Appendix. Trapped ions and the area theorem of the triangular voltage sweep

The area theorem equates the area between a slow-ramp current curve and the ion-free low-frequency C-V curve with the charge of the ions that cross the oxide. The attempt in Section 2 is wrong: it includes in this charge the ions that stay trapped at an interface.

1. Premises and conventions

The capacitor is planar, and charges, currents and capacitances are per unit area. The oxide has thickness d, permittivity ε_ox and capacitance C_ox = ε_ox/d, with the gate at x = 0 and the semiconductor at x = d. It holds positive ions of charge density ρ(x,t) and no other charge. No charge passes into or out of it, and there are no interface states.

The semiconductor has surface potential ψ, measured from its bulk, and charge Q_s(ψ), with C_s = −dQ_s/dψ > 0. The gate voltage V is measured from the flat-band voltage of the ion-free capacitor. It rises at a constant rate a = dV/dt from V₁ < 0 to V₂ > 0, slowly enough for the semiconductor to stay in equilibrium. Indices 1 and 2 label these end points.

The ions form two groups. The mobile ions, of charge Q_m, lie in a sheet at x = 0 at the start and in a sheet at x = d at the end. The trapped ions, of charge Q_t, stay on the oxide side of x = d throughout. The total is Q_tot = Q_m + Q_t.

Neutrality fixes the gate charge as Q_G = −Q_s − Q_tot. By Gauss's law the oxide field E obeys ε_ox E(x) = Q_G + ∫₀ˣ ρ dx′. Integration across the oxide gives the oxide voltage (Q_G + Q_tot − M)/C_ox, where

M = ∫₀ᵈ (x/d) ρ dx.   (1)

Adding ψ gives

V = ψ − (Q_s + M)/C_ox.   (2)

Since Q_tot is constant, the current into the gate is

I = dQ_G/dt = −dQ_s/dt.   (3)

The signed area to be found is

A = ∫ (I/a − C₀) dV, from V₁ to V₂.   (4)

Here C₀(V) = −dQ_s/dV is the low-frequency capacitance of the ion-free capacitor, whose surface potential is ψ₀(V). Equation (2) with M = 0 gives

C₀ = C_ox (1 − dψ₀/dV) = C_ox C_s/(C_ox + C_s),   (5)

so that 0 < C₀ < C_ox.

2. The wrong attempt

Differentiating (2) and using (3) and (5) gives

I/a − C₀ = dM/dV − C_ox d(ψ − ψ₀)/dV.   (W1)

The end points are taken where the ions do not affect the surface potential, so that ψ = ψ₀ at both. Integration leaves

A = M₂ − M₁.   (W2)

At V₂ every ion, whether it has drifted there or is trapped there, sits at x = d:

M₂ = Q_tot.   (W3)

At V₁ the negative gate has drawn the ionic charge to x = 0, where its weight in (1) is zero:

M₁ = 0.   (W4)

The area therefore appears to count all the ions in the oxide:

A = Q_m + Q_t.   (W5, wrong)

3. The symptom

Set Q_m = 0. No ion moves, yet (W5) predicts an area Q_t.

This case can be solved directly. With M = Q_t constant, (2) is the ion-free relation with V replaced by V + s, where s = Q_t/C_ox. Hence ψ(V) = ψ₀(V + s) and I/a = C₀(V + s): the C-V curve is displaced rigidly. In (4) the common part of the two integrals cancels, leaving

A = ∫ C₀ dV (from V₂ to V₂ + s) − ∫ C₀ dV (from V₁ to V₁ + s).   (6)

The attempt's own end-point premise says that ψ₀ does not change across either interval. By (5) each integral then equals C_ox s = Q_t, and A = 0. The positive and negative lobes between the displaced and the original curve cancel. Formula (W5) thus assigns an area to a stationary charge that produces none.

4. The faulty line

The faulty line is (W4). The negative gate collects the mobile ions, but the trapped ions remain at x = d, where their weight in (1) is one. The correct starting value is

M₁ = Q_t.

Line (W3) is right, because the trapped ions do contribute to M₂. Including them at the end and omitting them at the start credits them with a crossing that they never make. Any stationary distribution adds the same amount to M₁ and M₂ and drops out of (W2). For ions trapped at the gate interface that amount is zero.

5. The mended derivation

Let G(V) be the value of −Q_s in the ion-free capacitor, so that dG/dV = C₀. The combination ψ − Q_s/C_ox increases with ψ, and by (2) it equals V + M/C_ox. This sum therefore fixes the state of the semiconductor, and with ions present

−Q_s = G(V + M/C_ox).

By (3), the integral of I/a over the sweep is G(V₂ + M₂/C_ox) − G(V₁ + M₁/C_ox). The integral of C₀ is G(V₂) − G(V₁). Subtracting gives

A = c₂M₂ − c₁M₁,   (7)

where cᵢ is the mean of C₀/C_ox over the interval from Vᵢ to Vᵢ + Mᵢ/C_ox. Neither the ramp rate nor the motion of the ions between the end points appears in (7). By (5),

(1 − cᵢ) Mᵢ = C_ox [ψ(Vᵢ) − ψ₀(Vᵢ)],   (8)

so 1 − cᵢ measures the effect of the ions on the surface potential at an end point.

Inserting M₁ = Q_t and M₂ = Q_m + Q_t gives

A = Q_m − (1 − c₂) Q_tot + (1 − c₁) Q_t.   (9)

Let δ be the largest value of 1 − C₀/C_ox on the two intervals. The last two terms of (9) have opposite signs, and neither exceeds δQ_tot in magnitude. Hence

|A − Q_m| ≤ δQ_tot.   (10)

For end points of ion-independent surface potential, δ → 0, the area theorem follows:

A = Q_m.   (11)

The area is the charge carried from one interface to the other. It equals the total ionic charge when no ions stay trapped.

6. Size of the error

Let f = Q_t/Q_tot be the trapped fraction. In the limit (11), the wrong formula overstates the area by Q_t, a relative error of

Q_t/Q_m = f/(1 − f).   (12)

Conversely, an area read as the whole ion content understates that content by the fraction f.

Take Na⁺ at a total areal density of 10¹¹ cm⁻² in 100 nm of SiO₂ at 250 °C. The oxide is a model with an assumed relative permittivity of 3.9 and an assumed trapped fraction f = 0.3; the results below belong to this model. Each ion carries the elementary charge q. Then C_ox = 34.5 nF/cm², Q_tot = 16.0 nC/cm² and Q_t = 4.81 nC/cm².

To evaluate the end-point terms, take a thick, undoped model semiconductor with Boltzmann statistics. Its permittivity ε_s is an assumed 12 times that of vacuum, and its intrinsic density at the sweep temperature T is an assumed nᵢ = 5 × 10¹⁴ cm⁻³. With k the Boltzmann constant, Poisson's equation for the local potential φ reads ε_s φ″ = 2qnᵢ sinh(qφ/kT). Its first integral gives

Q_s = −Q₀ sinh(qψ/2kT), with Q₀ = (8ε_s nᵢkT)^(1/2).   (13)

For a sweep from −5 V to +5 V, solving (2) with (13) at the end points and using (8) gives c₁ = 0.9806 and c₂ = 0.9818. The three predictions are:

Wrong formula (W5): A = 16.0 nC/cm², or A/q = 1.00 × 10¹¹ cm⁻².

Area theorem (11): A = 11.2 nC/cm², or A/q = 7.00 × 10¹⁰ cm⁻².

With end-point terms (9): A = 11.0 nC/cm², or A/q = 6.88 × 10¹⁰ cm⁻².

The wrong area is too large by 42.9 % relative to (11) and by 45.4 % relative to (9).

In this model C₀ increases with |V|, so δ is set by the point V₁ + Q_t/C_ox, where it equals 0.0196. The bound (10) is then 0.315 nC/cm². The excess Q_t is more than ten times this bound, so the end-point terms cannot account for it.

Finally, remove the mobile ions and keep the trapped ones, as in Section 3. The C-V curve is displaced by 0.139 V toward negative voltage, and (6) gives an area of 0.0026 nC/cm², against the 4.81 nC/cm² predicted by (W5).

Two lobes of opposite sign lie between the ion-free curve C₀(V) and the curve I/a = C₀(V + s) for trapped ions alone, plotted over the central part of the sweep for the model above with Q_t = 4.81 nC/cm² at 250 °C. The curves cross at V = −s/2, with I/a below C₀ to the left and above it to the right. The trapped charge displaces the dip by s = 0.139 V without changing its shape, so the two lobes cancel in (4) apart from the small end-point terms.

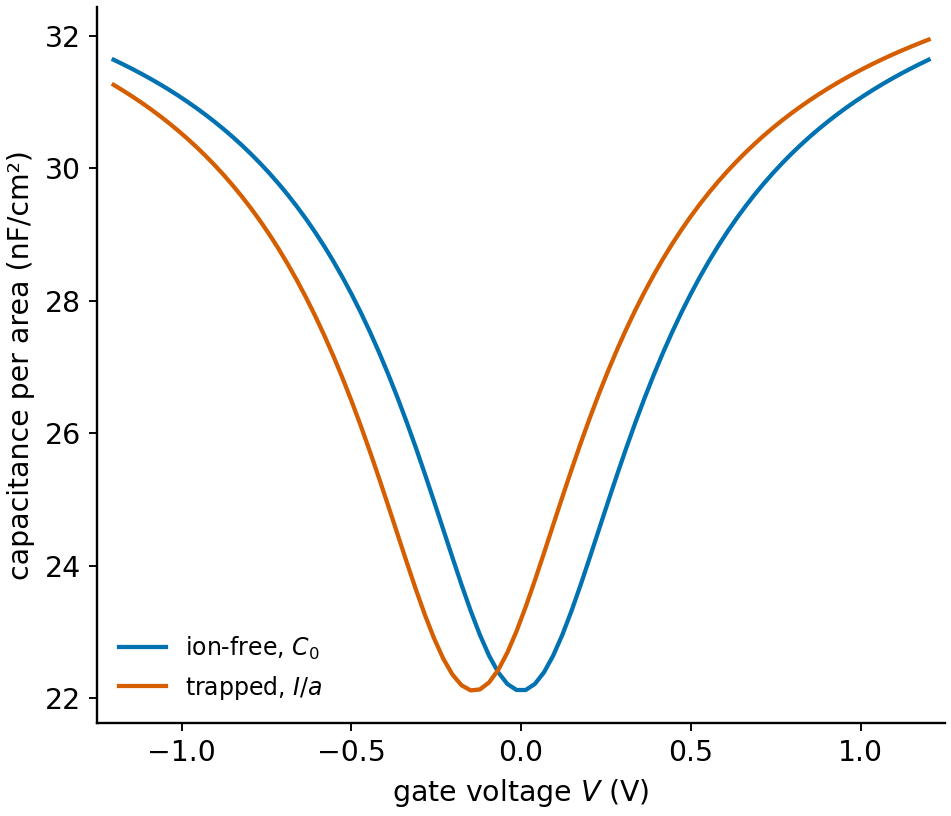

